\section*{Continuity equation with the non-local Fock operator}

A continuity equation states that the electron density at a point changes through the current that flows to or from that point. The Fock exchange operator is non-local: it couples the value of an orbital at one point to its values at other points, and so adds a source term to the balance of each orbital. We derive this term and show that its sum over the occupied orbitals of one spin vanishes at every point. We then follow the cancellation in closed form for two electrons in a chain of three semiconductor quantum dots.

\subsection*{The balance of one orbital}

Take electrons of mass $m$ with collinear spins and no vector potential. Each spin channel has its own orthonormal orbitals $\phi_k(\mathbf r,t)$, each holding one electron. We treat one channel at a time and suppress the spin label, so sums over $k$ or $l$ run over the occupied orbitals of that spin. The density matrix and the density of the channel are
\begin{equation}
\gamma(\mathbf r,\mathbf r')=\sum_k\phi_k(\mathbf r)\,\phi_k^*(\mathbf r'),
\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r).
\label{eq:gamma}
\end{equation}
The orbitals obey
\begin{equation}
i\hbar\,\partial_t\phi_k=\Big[-\frac{\hbar^2}{2m}\nabla^2+v(\mathbf r,t)\Big]\phi_k+a_x\,\Sigma^x\phi_k ,
\label{eq:motion}
\end{equation}
with the Fock operator
\begin{equation}
(\Sigma^x\phi)(\mathbf r)=-\int\gamma(\mathbf r,\mathbf r')\,w(\mathbf r-\mathbf r')\,\phi(\mathbf r')\,d^3r' .
\label{eq:fock}
\end{equation}
Here $\gamma$ is built from the orbitals at the same time $t$. The interaction $w$ is real and even, $a_x$ is a real constant, and $v$ is a real potential that acts by multiplication.

In time-dependent Hartree--Fock theory (TDHF), $a_x=1$, $w$ is the Coulomb interaction and $v$ is the sum of the external and Hartree potentials. In a hybrid generalised Kohn--Sham scheme, $a_x$ is the fraction of Fock exchange, $w$ may be a screened interaction, and $v$ also contains the remaining exchange-correlation potential, which we take to be multiplicative. In both cases all orbitals of the channel move under one Hermitian Hamiltonian $H$, so they stay orthonormal.

From $i\hbar\,\partial_t\phi_k=H\phi_k$ follows $\partial_t|\phi_k|^2=(2/\hbar)\,\mathrm{Im}(\phi_k^*H\phi_k)$. The potential contributes $v|\phi_k|^2$ to $\phi_k^*H\phi_k$, which is real and drops out. The kinetic term gives a divergence, because $\mathrm{Im}(\phi_k^*\nabla^2\phi_k)=\nabla\cdot\mathrm{Im}(\phi_k^*\nabla\phi_k)$. What remains is
\begin{equation}
\partial_t|\phi_k|^2+\nabla\cdot\mathbf j_k=s_k ,
\qquad
\mathbf j_k=\frac{\hbar}{m}\,\mathrm{Im}(\phi_k^*\nabla\phi_k),
\label{eq:orbital}
\end{equation}
with the exchange source
\begin{equation}
s_k=\frac{2a_x}{\hbar}\,\mathrm{Im}\,z_k ,
\qquad
z_k(\mathbf r)=\phi_k^*(\mathbf r)\,(\Sigma^x\phi_k)(\mathbf r).
\label{eq:source}
\end{equation}
The vector $\mathbf j_k$ is the paramagnetic current density of the orbital. All currents in this text count particles; the electric current is $-e$ times the particle current, with $e$ the elementary charge.

\subsection*{The sum over orbitals}

Insert Eq.~\eqref{eq:fock} into $z_k$ and sum over $k$. The orbitals outside $\gamma$ combine to $\sum_k\phi_k^*(\mathbf r)\phi_k(\mathbf r')=\gamma^*(\mathbf r,\mathbf r')$, so
\begin{equation}
\sum_k z_k(\mathbf r)=-\int|\gamma(\mathbf r,\mathbf r')|^2\,w(\mathbf r-\mathbf r')\,d^3r' .
\label{eq:real}
\end{equation}
The right side is real. The sources therefore add to zero at every point and time, and
\begin{equation}
\partial_t n+\nabla\cdot\mathbf j_p=0 ,
\qquad \mathbf j_p=\sum_k\mathbf j_k .
\label{eq:continuity}
\end{equation}
This holds for each spin channel separately, and hence for their sum, whatever the value of $a_x$.

To see how the cancellation comes about, expand $\gamma$ in Eq.~\eqref{eq:fock} and write $s_k=\sum_l s_{kl}$ with
\begin{equation}
s_{kl}(\mathbf r)=-\frac{2a_x}{\hbar}\,\mathrm{Im}\int
\phi_k^*(\mathbf r)\phi_l(\mathbf r)\,\phi_l^*(\mathbf r')\phi_k(\mathbf r')\,
w(\mathbf r-\mathbf r')\,d^3r' .
\label{eq:pair}
\end{equation}
Interchanging $k$ and $l$ turns the integrand into its complex conjugate, so $s_{lk}=-s_{kl}$ and $s_{kk}=0$. What orbital $k$ gains from orbital $l$ at a point, orbital $l$ loses at that same point. With two occupied orbitals in a channel, such as the $1s$ and $2s$ orbitals of a beryllium atom in TDHF, the two sources are equal and opposite.

Interchanging $\mathbf r$ and $\mathbf r'$ also conjugates the integrand, so $\int s_k\,d^3r=0$. The sources thus obey two sum rules: they vanish when summed over orbitals at a fixed point, and when integrated over space for a fixed orbital.

\subsection*{The same balance on a chain of sites}

Replace space by a chain of sites $a=1,2,\dots$, each with one orthonormal level, and take TDHF, $a_x=1$. An orbital becomes a column of amplitudes $\phi_{k,a}$, with site occupations $n_{k,a}=|\phi_{k,a}|^2$ and $n_a=\sum_k n_{k,a}$. The kinetic energy becomes a hopping matrix $K$ with the element $-J$ between neighbours, $J>0$, and zeros elsewhere. Two electrons on sites $a$ and $b$ interact with the real energy $w_{ab}=w_{ba}$. With all electrons in one spin channel,
\begin{equation}
i\hbar\,\dot\phi_k=F\phi_k ,
\qquad
F_{ab}=K_{ab}+\delta_{ab}\Big(\epsilon_a+\sum_c w_{ac}n_c\Big)+\Sigma^x_{ab},
\label{eq:lattice}
\end{equation}
where $\epsilon_a$ is the site energy, the sum over $c$ is the Hartree potential, and
\begin{equation}
\Sigma^x_{ab}=-w_{ab}\gamma_{ab},
\qquad \gamma_{ab}=\sum_k\phi_{k,a}\phi_{k,b}^* .
\label{eq:latticefock}
\end{equation}
The steps that gave Eq.~\eqref{eq:orbital} now give
\begin{equation}
\dot n_{k,a}+I_{k,a\to a+1}-I_{k,a-1\to a}=s_{k,a},
\qquad
I_{k,a\to a+1}=\frac{2J}{\hbar}\,\mathrm{Im}(\phi_{k,a}^*\phi_{k,a+1}).
\label{eq:latticebalance}
\end{equation}
The bond current $I$ takes the place of $\mathbf j_k$. It is positive towards increasing $a$ and zero beyond the ends of the chain. The source is $s_{k,a}=(2/\hbar)\,\mathrm{Im}\,z_{k,a}$, where
\begin{equation}
z_{k,a}=-\sum_b w_{ab}\,\gamma_{ab}\,\phi_{k,a}^*\phi_{k,b},
\qquad
\sum_k z_{k,a}=-\sum_b w_{ab}\,|\gamma_{ab}|^2 .
\label{eq:latticez}
\end{equation}
The second relation is the site form of Eq.~\eqref{eq:real}.

We want the smallest chain in which the individual sources differ from zero. One orbital is not enough, because its source is then the whole sum, which vanishes. Two orbitals on two sites are not enough either: they fill the space, $\gamma$ is the unit matrix, $\Sigma^x$ is real and diagonal, and each $z_{k,a}$ is real. The smallest candidate is two orbitals of the same spin on three sites.

\subsection*{Two electrons in three quantum dots}

Consider a model of three equal, equally spaced quantum dots in a semiconductor, occupied by two electrons of parallel spin. The interaction has three values: $w_{aa}=U$ on one dot, $w_{12}=w_{23}=V_1$ between neighbours and $w_{13}=V_2$ between the ends. We write $\Delta=V_1-V_2$.

Each dot carries a fixed charge $+e$. The attraction of an electron to the charge of its own dot is the same for all dots and is absorbed in the zero of energy. The charges on the other two dots give
\begin{equation}
\epsilon_a=-\sum_{b\ne a}w_{ab}.
\label{eq:site}
\end{equation}
At $t=0$ one electron is placed on the left dot and one on the right dot. With $|a\rangle$ the state on dot $a$, the orbitals start as $\phi_L=|1\rangle$ and $\phi_R=|3\rangle$.

Equation~\eqref{eq:lattice} is nonlinear, since $F$ depends on the orbitals. It can be solved by following the empty orbital. Let $\chi$ be the normalised vector orthogonal to both occupied orbitals. If it is propagated with the same $F$, it stays orthogonal to them, and completeness gives
\begin{equation}
\gamma=1-\chi\chi^\dagger ,
\qquad n_a=1-|\chi_a|^2 .
\label{eq:hole}
\end{equation}
Insert this and Eq.~\eqref{eq:site} into $F$. The terms that do not contain $\chi$ cancel among the site energy, the Hartree potential and exchange, leaving $F=K+G$ with
\begin{equation}
G_{ab}=w_{ab}\,\chi_a\chi_b^*-\delta_{ab}\sum_c w_{ac}|\chi_c|^2 .
\label{eq:G}
\end{equation}
Acting on $\chi$, the two terms of $G$ cancel, so $G\chi=0$. The empty orbital therefore obeys the linear equation $i\hbar\,\dot\chi=K\chi$.

The on-site energy $U$ cancels in Eq.~\eqref{eq:G}. We may thus evaluate $G$ by setting every $w_{ab}$ equal to $V_1$ and then lowering $w_{13}$ and $w_{31}$ by $\Delta$. The first step gives $V_1(\chi\chi^\dagger-1)=-V_1\gamma$. The second adds $\Delta|\chi_3|^2$ to $G_{11}$, $\Delta|\chi_1|^2$ to $G_{33}$, $-\Delta\chi_1\chi_3^*$ to $G_{13}$ and its conjugate to $G_{31}$. Together,
\begin{equation}
G=-V_1\gamma+\Delta\,uu^\dagger ,
\qquad u=(\chi_3^*,\,0,\,-\chi_1^*)^{\mathsf T}.
\label{eq:Gu}
\end{equation}

\subsection*{Solution in closed form}

Introduce the even and odd combinations $|\pm\rangle=(|1\rangle\pm|3\rangle)/\sqrt2$ and the abbreviations
\begin{equation}
\hbar\omega=\sqrt2\,J,\qquad \theta=\omega t,\qquad S=\sin\theta,\qquad C=\cos\theta .
\end{equation}
The hopping matrix acts as $K|+\rangle=-\hbar\omega|2\rangle$, $K|2\rangle=-\hbar\omega|+\rangle$ and $K|-\rangle=0$. The empty orbital starts on the middle dot, so $\chi=C|2\rangle+iS|+\rangle$. Equation~\eqref{eq:hole} then gives
\begin{equation}
\gamma=
\begin{pmatrix}
1-S^2/2 & -iSC/\sqrt2 & -S^2/2\\
iSC/\sqrt2 & S^2 & iSC/\sqrt2\\
-S^2/2 & -iSC/\sqrt2 & 1-S^2/2
\end{pmatrix}.
\label{eq:gammasol}
\end{equation}
The diagonal shows one electron's worth of charge moving from the two outer dots to the middle and back, with period $\pi/\omega$.

For this $\chi$ we have $u=-iS|-\rangle$, so
\begin{equation}
F=K-V_1\gamma+\Delta S^2\,|-\rangle\langle-| .
\end{equation}
On an occupied orbital $\gamma$ acts as the identity, and the term $-V_1\gamma$ produces a common phase. The last term shifts the energy of the odd state by $\Delta S^2$. Two occupied solutions are therefore
\begin{equation}
\psi_+=\mathrm e^{iV_1t/\hbar}\big(C|+\rangle+iS|2\rangle\big),
\qquad
\psi_-=\mathrm e^{iV_1t/\hbar}\,\mathrm e^{-i\beta}\,|-\rangle ,
\label{eq:parity}
\end{equation}
where $\hbar\dot\beta=\Delta S^2$ and $\beta(0)=0$. Integration gives
\begin{equation}
\beta=\frac{\kappa}{4}\,(2\theta-\sin2\theta),
\qquad \kappa=\frac{\Delta}{\hbar\omega}.
\label{eq:beta}
\end{equation}
The combinations that start on the left and right dots are $(\psi_+\pm\psi_-)/\sqrt2$:
\begin{equation}
\phi_{L,R}=\mathrm e^{iV_1t/\hbar}
\Big(\frac{C\pm\mathrm e^{-i\beta}}{2},\ \frac{iS}{\sqrt2},\ \frac{C\mp\mathrm e^{-i\beta}}{2}\Big)^{\mathsf T}.
\label{eq:solution}
\end{equation}
From here on the upper sign belongs to $k=L$ and the lower sign to $k=R$. These orbitals reproduce the density matrix~\eqref{eq:gammasol}, so the solution is self-consistent. Reflection of the chain, which interchanges dots 1 and 3, interchanges the two orbitals.

\subsection*{Occupations, currents and sources}

We now evaluate the three terms of Eq.~\eqref{eq:latticebalance} on dot 1, each from its own definition. Equation~\eqref{eq:solution} gives the occupation
\begin{equation}
n_{k,1}=\tfrac14\big(1+C^2\pm2C\cos\beta\big)
\label{eq:occupation}
\end{equation}
and the products
\begin{equation}
\phi_{k,1}^*\phi_{k,2}=\frac{iS\,(C\pm\mathrm e^{i\beta})}{2\sqrt2},
\qquad
\phi_{k,1}^*\phi_{k,3}=\frac{-S^2\pm2iC\sin\beta}{4}.
\label{eq:products}
\end{equation}
The first product determines the current from dot 1 to dot 2,
\begin{equation}
I_{k,1\to2}=\frac{\omega}{2}\,S\,(C\pm\cos\beta).
\label{eq:current}
\end{equation}
Differentiating Eq.~\eqref{eq:occupation} and using $\hbar\dot\beta=\Delta S^2$ gives
\begin{equation}
\dot n_{k,1}=-\frac{\omega}{2}\,S\,(C\pm\cos\beta)\mp\Gamma ,
\qquad
\Gamma=\frac{\Delta}{2\hbar}\,S^2C\sin\beta .
\label{eq:rate}
\end{equation}
The first term is minus the outgoing current. The remainder $\mp\Gamma$ is a change of occupation that the bond current does not account for.

To identify it, insert Eqs.~\eqref{eq:gammasol} and~\eqref{eq:products} into the definition of $z_{k,a}$:
\begin{equation}
z_{k,1}=-U n_1n_{k,1}
-\frac{V_1}{4}\,S^2C\,(C\pm\mathrm e^{i\beta})
-\frac{V_2}{8}\,S^2\,(S^2\mp2iC\sin\beta).
\label{eq:z1}
\end{equation}
The imaginary part is $\mp(V_1-V_2)S^2C\sin\beta/4$. Multiplying by $2/\hbar$ gives $s_{k,1}=\mp\Gamma$, which is the remainder in Eq.~\eqref{eq:rate}. For $\Delta\ne0$ neither orbital obeys a source-free continuity equation. For $\Delta=0$ the sources vanish, so in this model they come from the dependence of the interaction on the distance between dots.

Adding Eq.~\eqref{eq:z1} for the two orbitals removes every term that contains $\beta$:
\begin{equation}
z_{L,1}+z_{R,1}=-U\Big(1-\frac{S^2}{2}\Big)^2-\frac{V_1}{2}\,S^2C^2-\frac{V_2}{4}\,S^4 .
\label{eq:zsum}
\end{equation}
The three terms are $-w_{1b}|\gamma_{1b}|^2$ for $b=1,2,3$, as the first row of Eq.~\eqref{eq:gammasol} shows. This is the general identity~\eqref{eq:real}, written out for the model.

On the middle dot the same calculation gives $z_{k,2}=-(US^4+V_1S^2C^2)/2$ for either orbital, which is real. Dot 3 follows from dot 1 by reflection. The complete set of sources is
\begin{equation}
\begin{pmatrix}
s_{L,1}&s_{L,2}&s_{L,3}\\
s_{R,1}&s_{R,2}&s_{R,3}
\end{pmatrix}
=\Gamma
\begin{pmatrix}
-1&0&1\\
1&0&-1
\end{pmatrix}.
\label{eq:array}
\end{equation}
Each row adds to zero, which conserves the norm of each orbital. Each column adds to zero, which is the cancellation at every point. For $\Gamma>0$ the net effect of exchange is that orbital $L$ loses weight on dot 1 and gains it on dot 3, while orbital $R$ gains weight on dot 1 and loses it on dot 3, all at the rate $\Gamma$. Neither orbital has a net source on dot 2.

The summed quantities obey
\begin{equation}
I_{1\to2}=-I_{2\to3}=\frac{\omega}{2}\sin2\theta ,
\qquad
\dot n_1=-I_{1\to2},
\qquad
\dot n_2=I_{1\to2}-I_{2\to3},
\qquad
\dot n_3=I_{2\to3},
\label{eq:total}
\end{equation}
which is Eq.~\eqref{eq:continuity} on the chain.

\subsection*{Numbers}

Assume a dot spacing $d=25$~nm, a relative permittivity $\varepsilon_r=12$, a hopping energy $J=1$~meV and an on-site energy $U=10$~meV. These are parameters of the model, and the results below are the model's. Treating electrons on different dots as point charges gives
\begin{equation}
V_1=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r d}=4.80\ \mathrm{meV},
\qquad
V_2=\frac{V_1}{2}=2.40\ \mathrm{meV}.
\end{equation}
Then $\omega=2.15\ \mathrm{ps}^{-1}$ and $\kappa=1.70$. The density oscillates with a period of 1.46~ps, and the electric current through a bond has the amplitude $e\omega/2=172$~nA.

The table lists the balance of dot 1 from Eqs.~\eqref{eq:occupation}, \eqref{eq:current} and~\eqref{eq:rate} at two instants. The first, $\theta=\pi/3$, is at $t=0.487$~ps, when the dot is emptying. The second, $\theta=2\pi/3$, is at $t=0.975$~ps, when it is refilling. The last three columns are in $\mathrm{ps}^{-1}$, and in each row the rate of change plus the outgoing current equals the source, up to rounding.

\begin{center}
\begin{tabular}{llrrrr}
\hline
$\theta$ & orbital & occupation & rate of change & current $1\to2$ & source\\
\hline
$\pi/3$ & $L$ & $0.529$ & $-1.612$ & $1.272$ & $-0.340$\\
 & $R$ & $0.096$ & $0.682$ & $-0.342$ & $0.340$\\
 & sum & $0.625$ & $-0.930$ & $0.930$ & $0$\\
\hline
$2\pi/3$ & $L$ & $0.448$ & $1.544$ & $-0.970$ & $0.574$\\
 & $R$ & $0.177$ & $-0.614$ & $0.040$ & $-0.574$\\
 & sum & $0.625$ & $0.930$ & $-0.930$ & $0$\\
\hline
\end{tabular}
\end{center}

At the first instant the source supplies about half of the growth of $n_{R,1}$. At the second it exceeds the current of orbital $R$ in magnitude by more than a factor of ten. In both summed rows the current accounts for the whole change of occupation.

The plot below follows the two sources on dot 1, $s_{L,1}=-\Gamma$ and $s_{R,1}=\Gamma$, through one period of the density, for $\omega=2.15\ \mathrm{ps}^{-1}$ and $\kappa=1.70$. Exchange moves weight on this dot from orbital $L$ to orbital $R$ while the dot empties, and from $R$ to $L$ after $\theta=\pi/2$, while it refills. The two curves are mirror images, so their sum is zero at every instant.

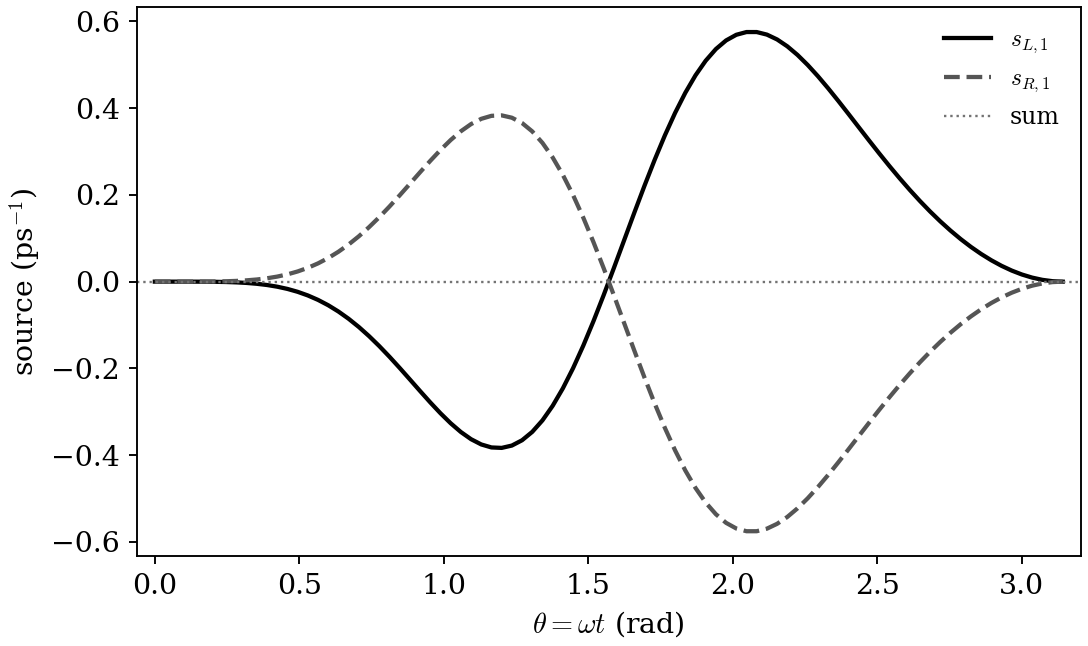

At $\theta=\pi/3$ the complex numbers behind the sources, Eq.~\eqref{eq:z1}, are
\begin{equation}
z_{L,1}=(-4.092-0.112\,i)\ \mathrm{meV},
\qquad
z_{R,1}=(-0.602+0.112\,i)\ \mathrm{meV}.
\end{equation}
Their sum is the real value $-4.694$~meV of Eq.~\eqref{eq:zsum}.

The sources also leave a net effect over a finite time. Between $\theta=0$ and $\theta=\pi/2$, Eq.~\eqref{eq:occupation} takes $n_{L,1}$ from $1$ to $1/4$ and $n_{R,1}$ from $0$ to $1/4$. The weight moved by exchange in this interval is
\begin{equation}
P=\int_0^{\pi/(2\omega)}\Gamma\,dt=\frac{\kappa}{2}\int_0^{\pi/2}\sin^2\theta\,\cos\theta\,\sin\beta\,d\theta=0.111.
\end{equation}
The time integral of the bond current is therefore $3/4-P=0.639$ for orbital $L$ and $-1/4+P=-0.139$ for orbital $R$. Each differs by $P$ from the weight that its orbital has lost on dot 1. Their sum is $1/2$, the number of electrons that the dot has lost.

\subsection*{What the cancellation depends on}

The proof of Eq.~\eqref{eq:real} involves the orbitals through $\gamma$, which does not change under a constant unitary mixing of the occupied orbitals. The individual sources do change. The even and odd orbitals $\psi_\pm$ of Eq.~\eqref{eq:parity} give the same $\gamma$ as $\phi_L$ and $\phi_R$, and each is an eigenvector of $G$ with a real eigenvalue. Since $\Sigma^x$ differs from $G$ by a real diagonal matrix, their $z_{k,a}$ are real and their sources vanish on all three dots. One and the same two-electron state thus has the sources~\eqref{eq:array} in one set of orbitals and none in another, while the density and the summed current~\eqref{eq:total} are the same in both.

The proof also requires that the Fock operator be built from the orbitals on which it acts. If it is built from a different density matrix $\tilde\gamma$, the summed source on site $a$ becomes
\begin{equation}
\tilde s_a=-\frac{2}{\hbar}\,\mathrm{Im}\sum_b w_{ab}\,\tilde\gamma_{ab}\,\gamma_{ab}^* ,
\label{eq:frozen}
\end{equation}
and the products are no longer squared moduli. As an example, freeze the operator at the stationary state whose empty orbital is $(1,-\sqrt2,1)^{\mathsf T}/2$, an eigenvector of $K$. This $\tilde\gamma$ is real, with $\tilde\gamma_{12}=\sqrt2/4$. Let it act on the orbitals~\eqref{eq:solution} at a given instant. Because $\gamma_{11}$ and $\gamma_{13}$ are real, the imaginary part on dot 1 comes from $b=2$:
\begin{equation}
\tilde s_1=-\frac{V_1}{4\hbar}\,\sin2\theta .
\end{equation}
At $\theta=\pi/3$ this is $-1.58\ \mathrm{ps}^{-1}$, larger in magnitude than the summed bond current of $0.930\ \mathrm{ps}^{-1}$. With $\tilde\gamma=\gamma$, every term in the sum of Eq.~\eqref{eq:frozen} is real, the summed source is zero, and the density of the spin channel obeys the continuity equation with the paramagnetic current.